\section{Limits and scaling of back-side autodoping in a well-mixed reactor}

\subsection{Balance and dimensionless form}

Wafer backs of emitting area $A_b$ release dopant atoms at a constant flux $S$ into gas of uniform dopant concentration $c_g$. The inlet gas is dopant-free, and gas leaves at the volumetric flow $G$, taken at reactor temperature and pressure. Layers of total area $A_w$ grow at rate $v$ and incorporate $C=Kc_g$ atoms per volume, with $K$ independent of $v$, $G$ and $c_g$. In the steady state, emission equals outflow plus incorporation:
\begin{equation}
SA_b=Gc_g+vCA_w ,\qquad
C=\frac{KSA_b}{G+KvA_w}.
\label{eq:autodoping-level}
\end{equation}

The seven quantities $C,K,S,A_b,G,v,A_w$ involve three dimensions (atom number, length, time), which leaves four groups: $Cv/S$, $K$, $A_b/A_w$ and $G/(vA_w)$. Equation~(\ref{eq:autodoping-level}) combines them into two:
\begin{equation}
\eta\equiv\frac{vCA_w}{SA_b}=\frac{\lambda}{1+\lambda},\qquad
\lambda\equiv\frac{KvA_w}{G}.
\label{eq:autodoping-scaled}
\end{equation}
Here $\eta$ is the fraction of emitted dopant that the layers capture.

\subsection{Regimes and corrections}

Expanding $1/(1+\lambda)$ in $\lambda$ or in $1/\lambda$ gives
\begin{align}
C&\simeq\frac{KSA_b}{G}\left(1-\frac{KvA_w}{G}\right), &\lambda&\ll1,\\
C&\simeq\frac{SA_b}{vA_w}\left(1-\frac{G}{KvA_w}\right), &\lambda&\gg1.
\end{align}
The first regime is reached by small $K$, $v$ or $A_w$, or by large $G$; the second by the opposite changes. Since $(1-\lambda)(1+\lambda)=1-\lambda^2$, the first form lies below the full result by the fraction $\lambda^2$, and the second likewise by $\lambda^{-2}$. In $S$ and $A_b$ the level is linear throughout, without a crossover.

The leading terms are equal at $\lambda=1$, where $C$ is half of either. This fixes the crossover in each parameter, the others being held constant.

The full captured fraction $\eta=\lambda/(1+\lambda)$ is compared with its leading terms, $\lambda$ for $\lambda\ll1$ and 1 for $\lambda\gg1$, in a plot against $\lambda$. It lies below both throughout, approaches one of them on each side, and is half of either where they cross. With $S$, $A_b$, $G$, $v$ and $A_w$ held fixed, the same curve shows how $C$ rises with $K$ and then saturates.

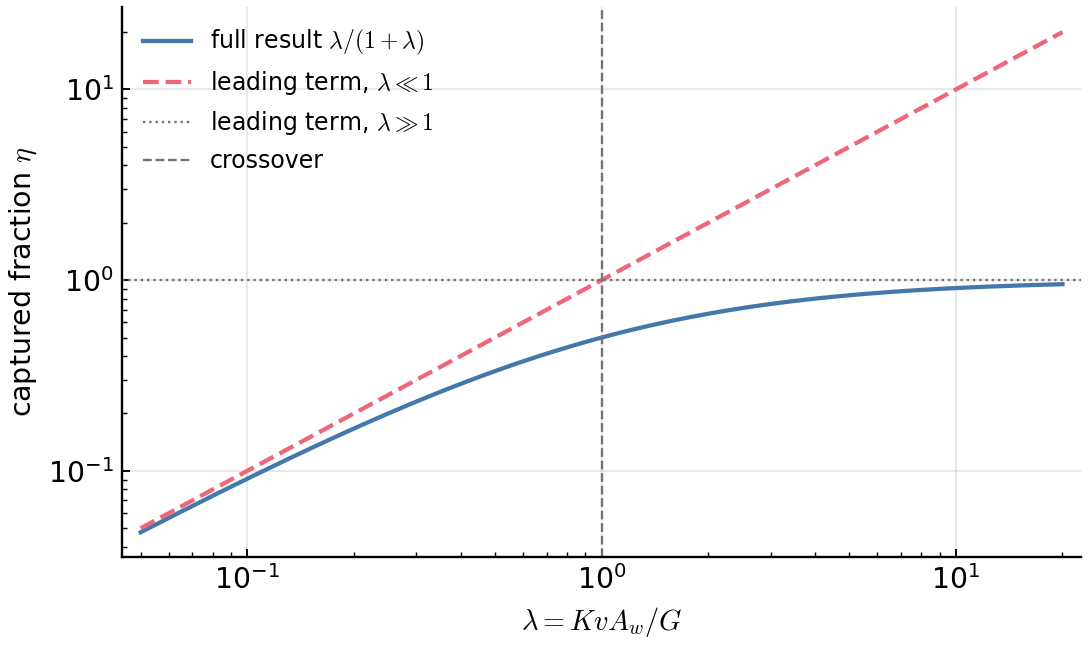

For $n$ wafers of area $A$ per side, with a back fraction $s$ sealed by oxide that emits nothing, $A_w=nA$ and $A_b=(1-s)nA$. Then
\begin{equation}
C=\frac{(1-s)KSnA}{G+KvnA}\longrightarrow\frac{(1-s)S}{v}
\qquad(n\to\infty),
\end{equation}
with leading relative correction $-G/(KvnA)$. At fixed $S$, sealing multiplies $C$ by $1-s$ in every regime and shifts no crossover, because $\lambda$ does not contain $s$.

\subsection{Wafers with 95\,\% of the back sealed}

Consider 10 wafers of diameter 20~cm, with $G=$~10⁴~cm$^3$\,s$^{-1}$ and $v=$~20~nm\,s$^{-1}$. The model parameters $K=$~10⁶ and $S=$~10¹¹~cm$^{-2}$\,s$^{-1}$ are assumed. They give $\lambda=$~0.628, $\eta=$~0.386 and
\begin{center}
$C=$~9.65 × 10¹⁴~cm$^{-3}$,
\end{center}
against 1.93 × 10¹⁶~cm$^{-3}$ with unsealed backs. The many-wafer ceiling is 2.50 × 10¹⁵~cm$^{-3}$. The small-$\lambda$ form with its correction would be low by 39.5\,\%, so the full expression is used.

\begin{center}
\begin{tabular}{lccll}
\hline
Parameter & \multicolumn{2}{c}{Exponent of $C$} & Crossover & Model value\\
 & small & large & & \\
\hline
$K$ & $1$ & $0$ & $G/(vA_w)$ & 1.59 × 10⁶\\
$G$ & $0$ & $-1$ & $KvA_w$ & 6280~cm$^3$\,s$^{-1}$\\
$v$ & $0$ & $-1$ & $G/(KA_w)$ & 31.8~nm\,s$^{-1}$\\
$A_w$ (fixed $A_b$) & $0$ & $-1$ & $G/(Kv)$ & 5000~cm$^2$\\
$n$ (fixed $s$) & $1$ & $0$ & $G/(KvA)$ & 15.9\\
\hline
\end{tabular}
\end{center}

The model reactor has $\lambda<1$, so outflow removes more dopant than the layers do. The local exponent of $C$ in $G$ is $-1/(1+\lambda)=$~−0.614, and in $v$ it is $-\lambda/(1+\lambda)=$~−0.386. A given small fractional increase in flow therefore lowers the background more than the same fractional increase in growth rate.